# How fast does hot fluorine return to its dissociation equilibrium?

A closed cell at 1500 K holds helium at a partial pressure of 0.1 atm and fluorine supplied as F₂, with 1.0 F₂ molecules per 100 helium atoms. A small disturbance shifts the balance between F₂ and F without changing the amount of fluorine. How does its decay time respond if

1. the pressure is doubled at the same temperature and composition,
2. the fluorine loading is raised tenfold at the same helium density, or
3. the cell is cooled to 1000 K at constant volume?

Each decay is followed at constant temperature and volume, about the equilibrium of the changed cell.

## The result to reason from

The model contains one reaction, with helium as the sole collision partner M:

$$\mathrm{F_2+M\rightleftharpoons 2F+M}$$

$$\frac{d[\mathrm{F_2}]}{dt}=-k_d[\mathrm M][\mathrm{F_2}]+k_r[\mathrm M][\mathrm F]^2$$

Here $k_r$ counts F₂ molecules formed, so F atoms disappear at twice that rate. Set $[\mathrm{F_2}]=[\mathrm{F_2}]_{eq}+x$. Conservation of fluorine then requires $[\mathrm F]=[\mathrm F]_{eq}-2x$. The equilibrium terms cancel, and to first order in $x$

$$\frac{dx}{dt}=-\frac{x}{\tau},\qquad \frac1\tau=[\mathrm M]\left(k_d+4k_r[\mathrm F]_{eq}\right)$$

One factor of 2 comes from the two atoms per molecule, the other from differentiating the square.

Let $K=k_d/k_r=[\mathrm F]_{eq}^2/[\mathrm{F_2}]_{eq}$, and let $C=[\mathrm{F_2}]+[\mathrm F]/2$ be the conserved loading. Inserting $[\mathrm{F_2}]_{eq}=[\mathrm F]_{eq}^2/K$ into $C$ gives a quadratic equation with the positive root

$$[\mathrm F]_{eq}=\frac K4\left(\sqrt{1+s}-1\right),\qquad s=\frac{16C}{K}$$

Since $k_r=k_d/K$, the relaxation rate becomes

$$\boxed{\frac1\tau=[\mathrm M]\,k_d\sqrt{1+s}}$$

The factor $[\mathrm M]k_d$ is the dissociation contribution. The square root adds the effect of recombination.

## Predict first

At 1500 K the model uses the assumed values $k_d=$ 2 × 10⁻¹⁶ cm³/s and $K=$ 10²⁰ cm⁻³. The ideal gas law gives $[\mathrm M]=$ 4.89 × 10¹⁷ cm⁻³, hence $s=$ 7.83 × 10⁻⁴.

**Doubled pressure: shorter, by slightly more than half.** Both directions need a collision with M, so doubling $[\mathrm M]$ alone halves $\tau$. Compression also doubles $C$, which strengthens recombination. The ratio of new to old time is

$$\frac{\tau'}{\tau}=\frac12\sqrt{\frac{1+s}{1+2s}}$$

It lies just below 1/2 because $s$ is small.

**Tenfold loading: shorter, but barely.** More F atoms make recombination respond more strongly to a disturbance. The dissociation contribution per F₂ molecule does not change. Expanding the ratio for small $s$ gives

$$\frac{\tau'}{\tau}=\sqrt{\frac{1+s}{1+10s}}\approx1-\frac92s$$

The predicted reduction is 0.352 %.

**Cooling: much longer.** Let $k_d\propto e^{-E_a/k_BT}$ and $K\propto e^{-D/k_BT}$, with assumed constant energies $E_a=$ 1.3 eV and $D=$ 1.6 eV. Two effects compete: $k_d$ falls, while the smaller $K$ raises $s$. With $\beta=1/(k_BT)$,

$$\frac{d\ln\tau}{d\beta}=E_a-\frac D2\,\frac{s}{1+s}$$

The fraction $s/(1+s)$ lies between 0 and 1. The slope therefore lies between $E_a-D/2=$ 0.500 eV and $E_a$, and is positive. Cooling must lengthen $\tau$. Integrating these bounds over the temperature step puts the factor between 6.92 and 153.

## Then calculate

The starting time is $\tau=$ 10.2 ms. Each row below changes the starting cell in one respect.

| Change | New $\tau$ / ms | New $\tau$ / starting $\tau$ |
|---|---:|---:|
| Pressure doubled | 5.11 | 0.4998 |
| Loading tenfold | 10.2 | 0.9965 |
| Cooled to 1000 K | 1330 | 130 |

The loading change shortens $\tau$ by 0.350 %, in line with the first-order prediction. The cooling factor lies inside its bounds. It is nearer the upper one because dissociation still supplies the larger part of the relaxation rate at 1000 K.

## Does loading matter in the cold cell?

Now start from the cooled cell and raise its loading tenfold. Before calculating, look at $s$: cooling has raised it to 0.382, and the extra fluorine raises it further to 3.82. Recombination can no longer be treated as a small correction, so $\tau$ should fall markedly. Since $[\mathrm M]k_d$ is unchanged, the ratio must remain between $1/\sqrt{10}$ and 1.

The calculation gives

$$\frac{\tau'}{\tau}=\sqrt{\frac{1+s}{1+10s}}$$

with the cold-cell value of $s$. The ratio is 0.536, a reduction of 46.4 %. In the loaded cold cell, the recombination term $4k_r[\mathrm F]_{eq}$ is 1.19 times the dissociation term $k_d$.

The same tenfold loading thus has a small effect in the hot model cell and a large one in the cold cell. The deciding quantity is $C/K$: the fluorine loading measured against the equilibrium constant.

The ratio $\tau'/\tau$ for a tenfold increase in loading is plotted against the starting value of $C/K$, with temperature and helium density held fixed during each change. The hot cell at 1500 K lies where the curve is still almost flat near 1, while the cold cell at 1000 K lies on its steep part. At large $C/K$ the curve levels off at $1/\sqrt{10}$.

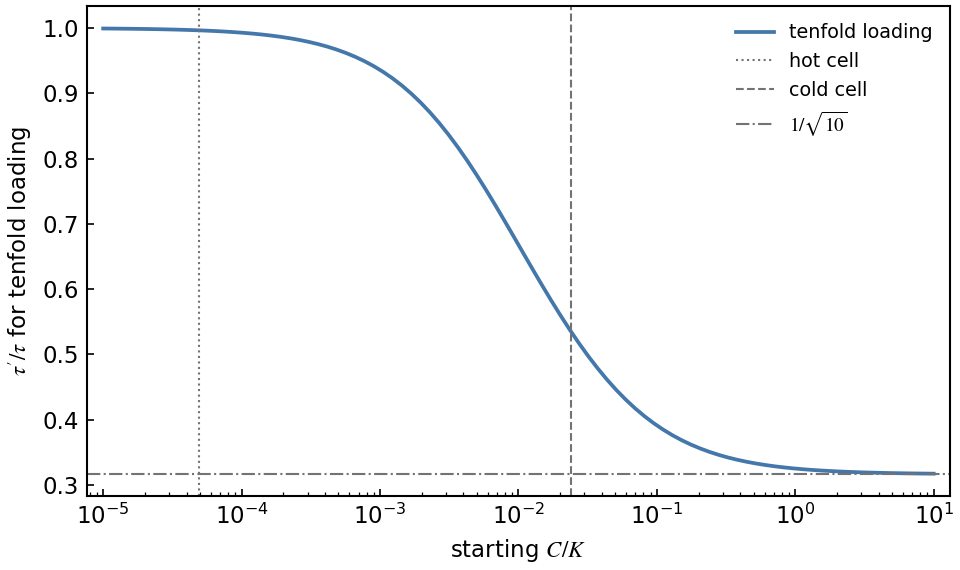

